\section*{Ideal associated solution AB and the quasi-chemical model with $z=2$}

A binary liquid in which some atoms pair up as associates AB can be treated as an ideal mixture of three species: monomers A, monomers B and associates AB. This page derives its activities and its concentration fluctuations. It then proves that the same Gibbs energy of mixing follows from the quasi-chemical model with coordination number $z=2$.

\section*{1. Premises and conventions}

The liquid contains $N_A$ atoms A and $N_B$ atoms B, free or bound, with $N=N_A+N_B$. The composition is $x=N_A/N$. Temperature $T$ and pressure are fixed, $k$ is the Boltzmann constant, and chemical potentials are counted per particle. The number of associates is $M$, and $n=M/N$.

The associated solution rests on three premises.

\begin{enumerate}
\item The species are A, B and AB, with no other associates.
\item They mix ideally: $\mu_i=\mu_i^0+kT\ln y_i$, where $y_i$ is the fraction of species $i$ among all species and $\mu_i^0$ depends on temperature and pressure alone.
\item The reaction A + B = AB is at equilibrium.
\end{enumerate}

The activities $a_A$ and $a_B$ refer to the pure liquid components at the same temperature and pressure. The activity coefficient is $\gamma_A=a_A/x$, and $\gamma_A^\infty$ is its limit for $x\to0$.

\section*{2. Mass action and the number of associates}

Equilibrium requires $\mu_{AB}=\mu_{A1}+\mu_{B1}$, where the index 1 marks a monomer. Inserting the ideal chemical potentials gives
\begin{equation}
K=\frac{y_{AB}}{y_A y_B}
=\exp\left(-\frac{\mu_{AB}^0-\mu_A^0-\mu_B^0}{kT}\right).
\end{equation}
The exponent contains a standard Gibbs energy of association. With $\Delta h$ and $\Delta s$ for the standard enthalpy and entropy per associate,
\begin{equation}
\ln K=-\frac{\Delta h}{kT}+\frac{\Delta s}{k}.
\end{equation}

Each associate removes one monomer of each kind and adds one particle. There are therefore $N_A-M$ monomers A, $N_B-M$ monomers B and $N-M$ particles in all. Division by $N$ gives
\begin{equation}
y_A=\frac{x-n}{1-n},\qquad
y_B=\frac{1-x-n}{1-n},\qquad
y_{AB}=\frac{n}{1-n}.
\end{equation}
Substitution in the law of mass action yields
\begin{equation}
n(1-n)=K(x-n)(1-x-n)=K\left[x(1-x)-n(1-n)\right].
\end{equation}
The unknown enters through the product $n(1-n)$ alone, so that
\begin{equation}
n(1-n)=q\,x(1-x),\qquad q=\frac{K}{1+K}.
\end{equation}

The number of associates cannot exceed the number of atoms of the scarcer component, hence $0\le n\le\min(x,1-x)\le 1/2$. On this interval $n(1-n)$ increases with $n$, which selects the smaller root:
\begin{equation}
n=\frac{1-s}{2},\qquad s=\sqrt{1-4q\,x(1-x)}.
\end{equation}
Since $q<1$ for finite $K$, this root obeys $n(1-n)\le x(1-x)$ and therefore lies in the permitted interval.

\section*{3. Activities equal monomer fractions}

The differential of the Gibbs energy at fixed temperature and pressure is
\begin{align}
dG&=\mu_{A1}\,d(N_A-M)+\mu_{B1}\,d(N_B-M)+\mu_{AB}\,dM\nonumber\\
&=\mu_{A1}\,dN_A+\mu_{B1}\,dN_B+(\mu_{AB}-\mu_{A1}-\mu_{B1})\,dM.
\end{align}
The last bracket vanishes at equilibrium. The chemical potential of component A is therefore that of its monomer, $\mu_A=\mu_A^0+kT\ln y_A$. In pure A there are no B atoms and no associates, so $y_A=1$ and the reference potential is $\mu_A^0$. The same argument holds for B. Thus
\begin{equation}
a_A=y_A=\frac{s+2x-1}{1+s},\qquad
a_B=y_B=\frac{s+1-2x}{1+s}.
\end{equation}
The explicit forms follow from $1-n=(1+s)/2$. Exchanging $x$ and $1-x$ leaves $s$ unchanged and exchanges the two activities.

\subsection*{Infinite dilution}

For $x\to0$ the root $n$ tends to zero, and $n(1-n)=q\,x(1-x)$ gives $n/x\to q$. Hence
\begin{equation}
\gamma_A^\infty=\lim_{x\to0}\frac{1-n/x}{1-n}=1-q=\frac{1}{1+K}.
\end{equation}
By symmetry $\gamma_B^\infty$ has the same value. In the dilute limit a fraction $q$ of the solute atoms is bound, and the remaining fraction $1-q$ sets the activity.

\subsection*{Equal composition}

At $x=1/2$ the square root is $s=\sqrt{1-q}=1/\sqrt{1+K}$. Both activities become
\begin{equation}
a_A=a_B=\frac{s}{1+s}=\frac{1}{1+\sqrt{1+K}}.
\end{equation}
For $K=0$ this is $1/2$, the value of an ideal solution of A and B.

\section*{4. Concentration fluctuations}

Let $g$ be the Gibbs energy of mixing per atom, $g=kT[x\ln a_A+(1-x)\ln a_B]$. The long-wavelength concentration structure factor is defined by
\begin{equation}
S_{cc}=\frac{kT}{\partial^2 g/\partial x^2}.
\end{equation}
The Gibbs--Duhem relation, $x\,d\ln a_A+(1-x)\,d\ln a_B=0$, reduces the first derivative to
\begin{equation}
\frac{1}{kT}\frac{\partial g}{\partial x}=\ln\frac{a_A}{a_B}
=\ln\frac{s+u}{s-u},\qquad u=2x-1.
\end{equation}

With $4x(1-x)=1-u^2$ the square root obeys $s^2=1-q(1-u^2)$. Two relations follow:
\begin{equation}
s^2-u^2=(1-q)(1-u^2),\qquad \frac{ds}{du}=\frac{qu}{s}.
\end{equation}
The first shows that $s>|u|$ for $0<x<1$ and finite $K$, so the logarithm is defined. Its derivative is
\begin{align}
\frac{d}{du}\ln\frac{s+u}{s-u}
&=\frac{2\left(s-u\,ds/du\right)}{s^2-u^2}
=\frac{2(s^2-qu^2)}{s(s^2-u^2)}\nonumber\\
&=\frac{2(1-q)}{s(1-q)(1-u^2)}=\frac{2}{s(1-u^2)}.
\end{align}
The step to the second line uses $s^2-qu^2=1-q$. Because $du/dx=2$ and $1-u^2=4x(1-x)$,
\begin{equation}
\frac{1}{kT}\frac{\partial^2 g}{\partial x^2}=\frac{1}{x(1-x)s},
\qquad
S_{cc}=x(1-x)\sqrt{1-\frac{4K}{1+K}\,x(1-x)}.
\end{equation}

The factor $x(1-x)$ is the ideal value, which association multiplies by $s\le1$. At equal composition
\begin{equation}
S_{cc}(1/2)=\frac{1}{4\sqrt{1+K}}.
\end{equation}
As $K$ grows without bound, $q\to1$ and $s\to\sqrt{(1-2x)^2}$, hence
\begin{equation}
S_{cc}\to x(1-x)\,|1-2x|.
\end{equation}
The absolute value is needed for $x>1/2$, where $1-2x$ is negative while $S_{cc}$ is not. The limiting curve has a kink and a zero at $x=1/2$.

The concentration structure factor $S_{cc}$ is plotted against the composition $x$ for five fixed values of $K$. The curves for $K=0$ and $K=1$ have a single maximum at equal composition. For the larger constants a minimum stands there between two maxima, and it deepens towards zero as $K$ grows.

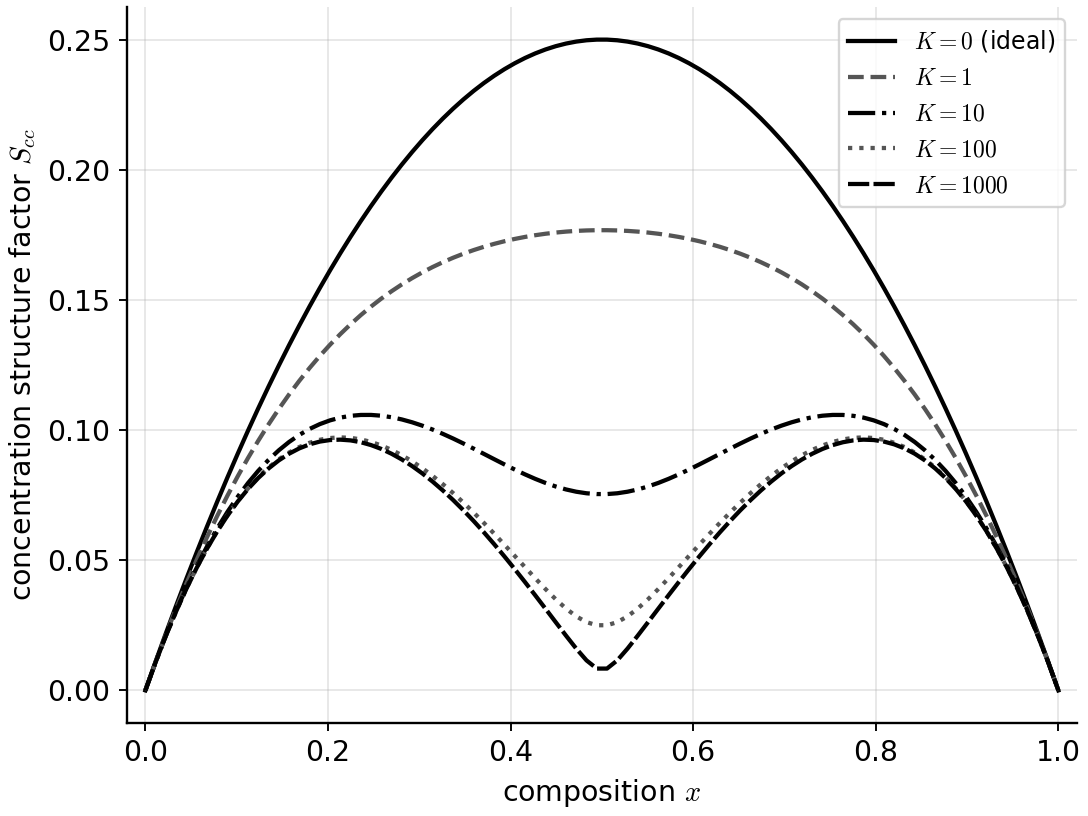

For finite $K$ the second derivative of $g$ is positive throughout $0<x<1$. The curve $g(x)$ is then strictly convex and coincides with its own lower convex hull. No line can touch it from below at two compositions, so this liquid has no miscibility gap.

\section*{5. The quasi-chemical model with $z=2$}

The quasi-chemical model places the atoms on sites with $z$ nearest neighbours each. Let $w$ be the exchange energy per bond: the energy of an A--B bond minus the mean of the energies of an A--A and a B--B bond. A negative $w$ favours unlike neighbours. It is taken at the given temperature and pressure and may depend on both.

There are $zN/2$ bonds. Let $p_{ij}$ be the fraction of bonds with atom $i$ at the first end and $j$ at the second, with $p_{AB}=p_{BA}=p$. Each atom contributes the same number of bond ends, so
\begin{equation}
p_{AA}=x-p,\qquad p_{BB}=1-x-p.
\end{equation}
The premise of the model is the Gibbs energy of mixing per atom
\begin{equation}
\frac{g}{kT}=\frac z2\sum_{i,j}p_{ij}\ln p_{ij}
-(z-1)\sum_i x_i\ln x_i+\frac{zpw}{kT},
\end{equation}
with $x_A=x$ and $x_B=1-x$, to be minimised over $p$. For $z=2$ it becomes
\begin{equation}
\frac{g}{kT}=\sum_{i,j}p_{ij}\ln p_{ij}-\sum_i x_i\ln x_i+\frac{2pw}{kT}.
\end{equation}

\subsection*{Equilibrium of the pairs}

Increasing $p$ lowers $p_{AA}$ and $p_{BB}$ by the same amount. The derivative of $g/kT$ with respect to $p$ is therefore $2\ln p-\ln p_{AA}-\ln p_{BB}+2w/kT$. Setting it to zero gives
\begin{equation}
\frac{p^2}{(x-p)(1-x-p)}=E,\qquad E=\exp\left(-\frac{2w}{kT}\right).
\end{equation}
The second derivative, $2/p+1/p_{AA}+1/p_{BB}$, is positive, so the stationary point is the minimum. Clearing the fraction leads to
\begin{equation}
\left(1-\frac1E\right)p^2-p+x(1-x)=0,
\end{equation}
with the solution
\begin{equation}
p=\frac{2x(1-x)}{1+\beta},\qquad
\beta=\sqrt{1-4\left(1-\frac1E\right)x(1-x)}.
\end{equation}
This is the admissible root. From $\beta^2-(1-2x)^2=4x(1-x)/E>0$ follows $1+\beta>1+|1-2x|=2\max(x,1-x)$, and thus $p<\min(x,1-x)$. All four pair fractions are then positive. Strict convexity in $p$ excludes a second stationary point in the permitted interval.

\subsection*{Activity}

Write $P=Np$ and multiply $g$ by $N$. The terms with $\ln N$ cancel, because the pair numbers and the atom numbers both add up to $N$. What remains is
\begin{align}
\frac{Ng}{kT}={}&(N_A-P)\ln(N_A-P)+(N_B-P)\ln(N_B-P)+2P\ln P\nonumber\\
&-N_A\ln N_A-N_B\ln N_B+\frac{2Pw}{kT}.
\end{align}
At the minimum the derivative with respect to $P$ vanishes, so $P$ may be held fixed when differentiating with respect to $N_A$:
\begin{equation}
\ln a_A=\ln(N_A-P)-\ln N_A,\qquad
a_A=1-\frac px=\frac{\beta+2x-1}{1+\beta}.
\end{equation}

\section*{6. Equivalence}

The two activities are the same function of composition when $\beta=s$. Comparing the square roots gives $1-1/E=K/(1+K)$, that is,
\begin{equation}
\exp\left(-\frac{2w}{kT}\right)=1+K.
\end{equation}
The activity of B agrees by symmetry. Hence $g$, $S_{cc}$ and every quantity derived from $g(x)$ at this temperature and pressure agree as well. Since $K>0$ corresponds to $w<0$, the associated solution reproduces the branch of the quasi-chemical model that favours unlike neighbours.

The internal variables differ. From $1-n=(1+s)/2$ follows $p(1-n)=x(1-x)$, and comparison with $n(1-n)=q\,x(1-x)$ gives
\begin{equation}
n=\frac{K}{1+K}\,p.
\end{equation}

\subsection*{Why it works: a counting proof}

Arrange monomers and associates in a row, writing each associate as A followed by B. For given $M$ the number of arrangements is the multinomial coefficient of ideal mixing, and each associate carries a weight $K$. Erasing the marks that show which atoms are bound leaves a sequence of letters.

Conversely, take a sequence with $P$ places where A is immediately followed by B. These places do not overlap. Each can be read as two monomers, with weight 1, or as an associate, with weight $K$. The sequence thus has total weight $(1+K)^P$.

The number of such sequences is $\binom{N_A}{P}\binom{N_B}{P}$. To see this, choose which $P$ of the A atoms are followed by B and which $P$ of the B atoms are preceded by A. Between two successive chosen pairs all remaining B atoms must stand before all remaining A atoms, since otherwise another pair would arise. The same order is forced before the first pair and after the last, so the choice fixes the sequence. Therefore
\begin{equation}
\sum_M\frac{(N-M)!\,K^M}{(N_A-M)!\,(N_B-M)!\,M!}
=\sum_P\binom{N_A}{P}\binom{N_B}{P}(1+K)^P.
\end{equation}

Along a row, contacts AB and BA alternate, so their numbers differ by at most one. Apart from bounded end terms, the exchange energy is $2Pw$ and the weight of a sequence is $\exp(-2Pw/kT)$. This equals $(1+K)^P$ under the relation found above. Each sum has at most $N+1$ terms, none negative, so its logarithm per atom is set by its largest term as $N\to\infty$. Stirling's formula turns the largest term on the left into the associated solution and that on the right into the quasi-chemical expression for $z=2$.

\section*{7. What ideality requires}

If $K=0$, then $n=0$ and $a_A=x$. Conversely, $a_A=x$ at all compositions implies $\gamma_A^\infty=1$ and hence $K=0$. Ideal mixing of the components A and B is thus equivalent to $K=0$, or $w=0$.

A vanishing association energy does not meet this condition. With $\Delta h=0$ and $\Delta s=0$ the constant is $K=1$, which gives $\gamma_A^\infty=1/2$ and $w=-(kT/2)\ln2$. Associates form because they add ways of arranging the system.

The exchange parameter is accordingly a free energy. Take $\Delta h$ and $\Delta s$ independent of temperature. At fixed numbers of species the mixing terms $kT\ln y_i$ contribute entropy but no enthalpy, so the associated solution has an enthalpy of mixing $n\Delta h$ per atom. In the quasi-chemical model the Gibbs--Helmholtz relation, with $p$ held fixed because $g$ is stationary, gives
\begin{equation}
p\,\frac{\partial(2w/T)}{\partial(1/T)}
=-kp\,\frac{\partial\ln(1+K)}{\partial(1/T)}
=p\,\frac{K}{1+K}\,\Delta h=n\Delta h.
\end{equation}
The enthalpies agree when $w$ carries the temperature dependence imposed by $K(T)$. For $\Delta h=0$ the enthalpy of mixing vanishes although the activities are not ideal.

\section*{8. Illustration: a model liquid Sn--Te near SnTe}

Let A be Sn, B be Te and AB the associate SnTe, with $x$ the atomic fraction of Sn. The temperature is 1100 K. The association enthalpy is assumed to be $\Delta h=-$0.6 eV and the association entropy is assumed to be $\Delta s=-$1$\,k$ per associate. The results belong to this model liquid. They begin with
\begin{equation}
K=\exp\left(-\frac{\Delta h}{kT}+\frac{\Delta s}{k}\right)=\text{206}.
\end{equation}

The activity coefficient at infinite dilution is $1/(1+K)=$ 0.00482. The equivalent exchange energy is $w=-(kT/2)\ln(1+K)=$ −0.253 eV per bond. At three compositions the formulas give:

\begin{center}
\begin{tabular}{cccccc}
$x$ & $n$ & $a_{\mathrm{Sn}}$ & $a_{\mathrm{Te}}$ & $S_{cc}$ & $x(1-x)|1-2x|$\\
\hline
0.40 & 0.394 & 0.00929 & 0.340 & 0.0507 & 0.0480\\
0.45 & 0.439 & 0.0192 & 0.198 & 0.0301 & 0.0248\\
0.50 & 0.465 & 0.0649 & 0.0649 & 0.0174 & 0
\end{tabular}
\end{center}

From the first row to the last, the activity of Sn rises by a factor of 6.99 while that of Te falls by a factor of 5.23. At $x=1/2$ the two activities are equal, and $S_{cc}$ is 0.0694 times its ideal value $1/4$. The finite association constant keeps $S_{cc}$ above the limiting curve in all three rows.